\section*{Percolation threshold of a channel between charged dots}

\subsection*{Statement}

Electrons trapped in a nitride layer above an $n$-channel act as identical charged dots. Their positions in the plane form a Poisson process of density $n_d$. The overdrive $u$ is the gate voltage minus the threshold voltage of the dot-free channel. A channel point at lateral distance $r$ from its nearest dot has the local overdrive
\begin{equation}
u_{\mathrm{loc}}(r)=u-V_0\,e^{-\pi r/t},
\label{eq:local}
\end{equation}
where $V_0>0$ is the reduction directly below a dot and $t>0$ is the length that sets the lateral decay. More distant dots do not contribute. A point is open if $u_{\mathrm{loc}}>0$ and closed otherwise. The channel, taken as an infinite plane, is open if its open points contain an unbounded connected region.

Under these premises the channel opens at
\begin{equation}
u_c=V_0\,e^{-\pi r_c/t},\qquad r_c=\sqrt{\frac{\eta_c}{\pi n_d}},
\label{eq:result}
\end{equation}
where $\eta_c$ is the critical reduced density of equal overlapping discs in the plane. Its numerical value enters as a given datum, $\eta_c=1.128$.

The numerical case has a density of 8 × 10¹¹ cm$^{-2}$, an assumed amplitude $V_0=0.5$ V and an assumed length $t=12$ nm. Equation (\ref{eq:result}) then gives $r_c=6.70$ nm and $u_c=86.5$ mV. These voltages belong to the model with the assumed parameters.

\subsection*{Wrong attempt: the following derivation is false}

By (\ref{eq:local}), a point is open if its distance from the nearest dot exceeds the radius at which $V_0e^{-\pi r/t}$ equals $u$. One dot occupies an area $1/n_d$ on average, so the mean dot spacing, defined as the side of a square of that area, is
\begin{equation}
a=n_d^{-1/2}.
\label{eq:spacing}
\end{equation}
A carrier has to pass between neighbouring dots, and the distance between neighbours is $a$. The critical radius is therefore
\begin{equation}
r_c=a \qquad\mbox{(wrong)},
\label{eq:faulty}
\end{equation}
and the channel opens at
\begin{equation}
u_w=V_0\,e^{-\pi a/t}\qquad\mbox{(wrong)}.
\label{eq:wrongresult}
\end{equation}
With $a=11.2$ nm this gives $u_w=26.8$ mV.

\subsection*{Symptom}

The attempt uses the density of the dots but not their randomness. It would therefore apply equally to dots on a square lattice of spacing $a$. On that lattice each coordinate of a point differs from that of the nearest dot by at most $a/2$, so no point is farther than $a/\sqrt2$ from a dot. The lowest overdrive above which any point opens is
\begin{equation}
u_{\mathrm{lat}}=V_0\,e^{-\pi a/(\sqrt2\,t)}.
\label{eq:lattice}
\end{equation}
Since $a/\sqrt2<a$, it follows that $u_w<u_{\mathrm{lat}}$. In the numerical case $u_{\mathrm{lat}}=63.1$ mV, against $u_w=26.8$ mV. The attempt thus announces an open channel on a lattice where every point is closed.

\subsection*{Faulty line}

The fault is (\ref{eq:faulty}). The spacing $a$ is a distance from dot to dot, whereas the radius in (\ref{eq:local}) runs from a dot to a channel point. Two closed discs of radius $r$ already meet when their centres are $2r$ apart. The ratio $r_c/a$ at which the closed discs join into a barrier is a question of connectivity, which the mended derivation answers with the given $\eta_c$.

\subsection*{Mended derivation}

\paragraph{Closed discs.} For $u\le0$ every point is closed, and for $u\ge V_0$ every point with $r>0$ is open. For $0<u<V_0$, the condition $u_{\mathrm{loc}}\le0$ is equivalent to $r\le\rho(u)$, with
\begin{equation}
\rho(u)=\frac{t}{\pi}\ln\frac{V_0}{u},\qquad
\frac{d\rho}{du}=-\frac{t}{\pi u}<0.
\label{eq:radius}
\end{equation}
A point whose nearest dot lies within $\rho$ belongs to at least one disc of radius $\rho$ centred on a dot, and conversely. The closed set is therefore the union of these discs. It shrinks as $u$ rises.

\paragraph{Reduced density.} Dividing all lengths by $\rho$ turns the discs into unit discs and the dot density into $n_d\rho^2$. Connectivity is unchanged by this scaling, so it depends on $u$ through
\begin{equation}
\eta(u)=\pi n_d\,\rho(u)^2 .
\label{eq:eta}
\end{equation}

\paragraph{From discs to open paths.} For $\eta>\eta_c$ the discs contain an unbounded connected cluster; for $\eta<\eta_c$ they do not. Roy's theorem for Poisson discs of bounded radius in the plane states that the region left free by the discs has the same critical density. Hence, with probability one, an unbounded open region exists for $\eta<\eta_c$ and is absent for $\eta>\eta_c$.

\paragraph{Threshold.} By (\ref{eq:radius}) and (\ref{eq:eta}), $\eta$ falls steadily as $u$ rises from $0$ to $V_0$. The channel therefore opens at the single overdrive where $\eta(u_c)=\eta_c$:
\begin{equation}
\pi n_d\left(\frac{t}{\pi}\ln\frac{V_0}{u_c}\right)^2=\eta_c
\quad\Longrightarrow\quad
\frac{t}{\pi}\ln\frac{V_0}{u_c}=\sqrt{\frac{\eta_c}{\pi n_d}}=r_c .
\label{eq:solve}
\end{equation}
The positive root applies because $u_c<V_0$. Solving for $u_c$ gives (\ref{eq:result}).

\paragraph{Open area.} Place $N$ dots independently and uniformly in an area $N/n_d$. The probability that none lies within $\rho$ of a given point far from the edge is $(1-\eta/N)^N$. As $N\to\infty$ at fixed density, the open area fraction becomes
\begin{equation}
f=\lim_{N\to\infty}\left(1-\frac{\eta}{N}\right)^N=e^{-\eta}.
\label{eq:fraction}
\end{equation}
At the threshold $f=e^{-\eta_c}=0.324$. At the faulty value $u_w$ the closed radius is $a$, so $\eta=\pi>\eta_c$ and $f=e^{-\pi}=0.0432$. The remaining open area then consists of bounded islands.

\subsection*{Size of the error}

Dividing (\ref{eq:result}) by (\ref{eq:wrongresult}) removes $V_0$:
\begin{equation}
\frac{u_c}{u_w}=e^{\pi(a-r_c)/t}
=\exp\left[\frac{\pi}{t\sqrt{n_d}}\left(1-\sqrt{\frac{\eta_c}{\pi}}\right)\right].
\label{eq:ratio}
\end{equation}

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Wrong & Mended\\
\hline
Critical radius (nm) & 11.2 & 6.70\\
Reduced density $\eta$ & 3.142 & 1.128\\
Open area fraction & 0.0432 & 0.324\\
Opening overdrive (mV) & 26.8 & 86.5\\
\hline
\end{tabular}
\end{center}

The slip makes the critical radius too large by a factor $a/r_c=\sqrt{\pi/\eta_c}=1.67$. The opening overdrive comes out too low by a factor 3.23, or by 59.8 mV. Because $\eta_c<\pi$, the factor in (\ref{eq:ratio}) grows as the dots become sparser at fixed $t$.

The curves of the mended $u_c$ and the faulty $u_w$ draw apart on the logarithmic voltage scale as the dot density falls, with $u_c$ the higher throughout. Both are plotted against $n_d$ at fixed $V_0=0.5$ V and $t=12$ nm, and the vertical line marks the density of the numerical case.

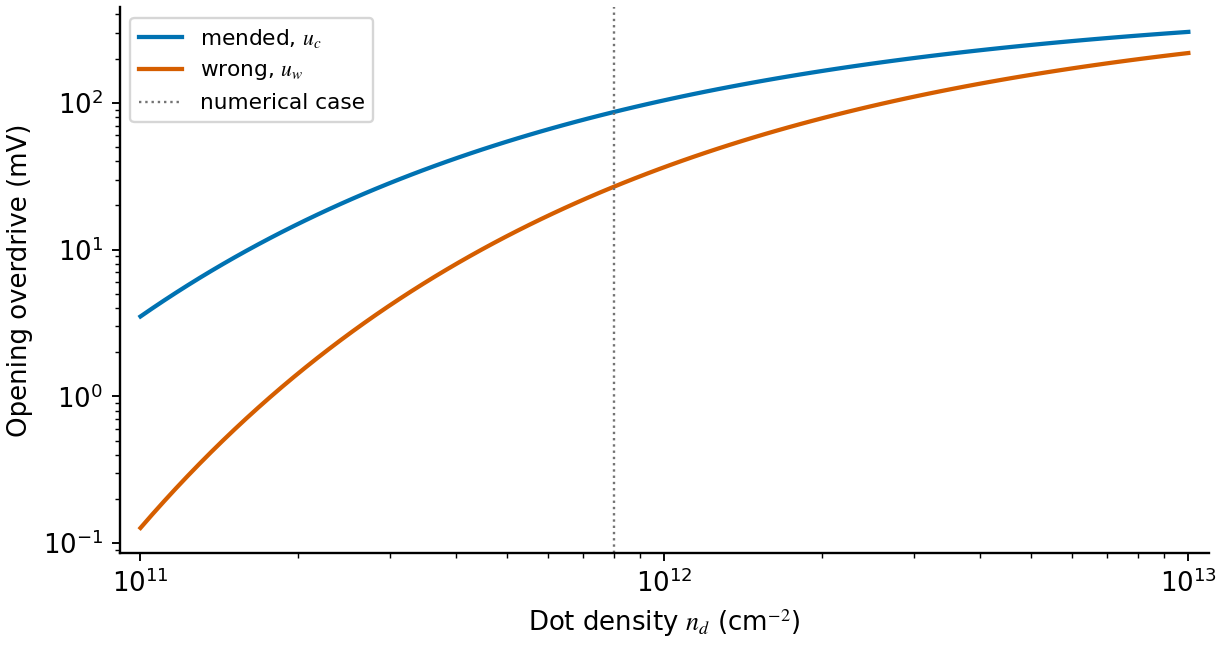

The same slip distorts a density inferred from a known opening overdrive. With $r=(t/\pi)\ln(V_0/u_c)$, the faulty line gives $n_d=1/r^2$, while (\ref{eq:solve}) gives $n_d=\eta_c/(\pi r^2)$. The inferred density is then too high by the factor $\pi/\eta_c=2.79$, whatever the values of $V_0$ and $t$.